# Adding up the signal from a thick layer

X-rays fall on hafnium dioxide made of randomly oriented grains, and a detector collects all the rays diffracted through 40°. The incoming beam meets the surface at either 1° or 20° (the symmetric setting). The curves are calculated with absorption but without refraction, for a sample long enough to catch the whole beam.

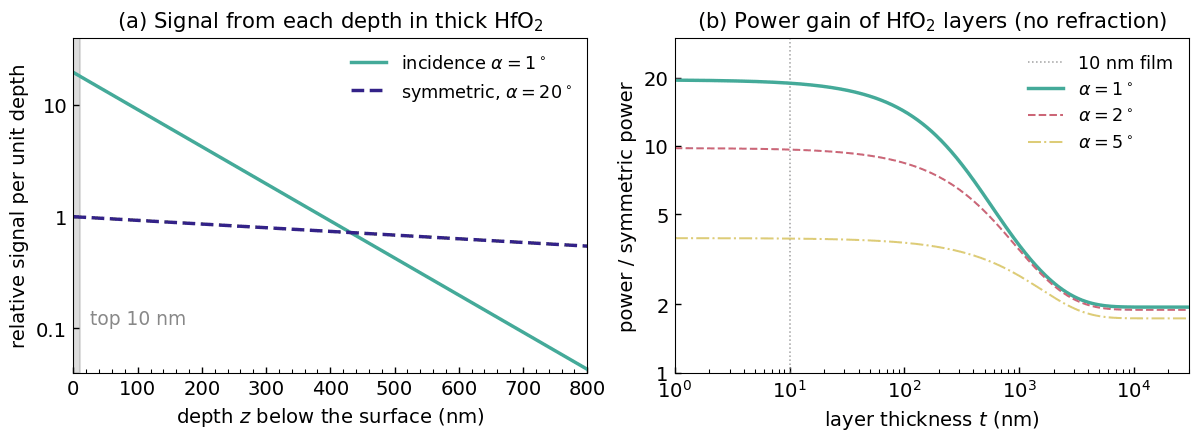

**Exercise.** The layer is so thick that no signal returns from its bottom. Using only panel (a), estimate the total signal at 1° divided by that at 20°. Then test your result in panel (b).

**Solution.** Straight lines on a logarithmic axis are exponentials. If one starts at $A$ and falls tenfold over each depth $D$, its sum over all depths $z$ is

$$\int_0^\infty A\,10^{-z/D}\,dz=\frac{AD}{\ln 10}.$$

The solid line starts near 20. It passes 10 at about 90 nm and 1 at about 390 nm, so $D\approx300$ nm.

The dashed line starts at 1 and drops by about a quarter of a decade in 800 nm, so $D\approx3200$ nm.

The factor $\ln 10$ cancels:

$$\frac{20\times300}{1\times3200}\approx1.9.$$

In panel (b), the test is the level where the solid curve flattens at the far right. Grazing entry wins strongly near the surface, but its signal comes from a layer about ten times shallower.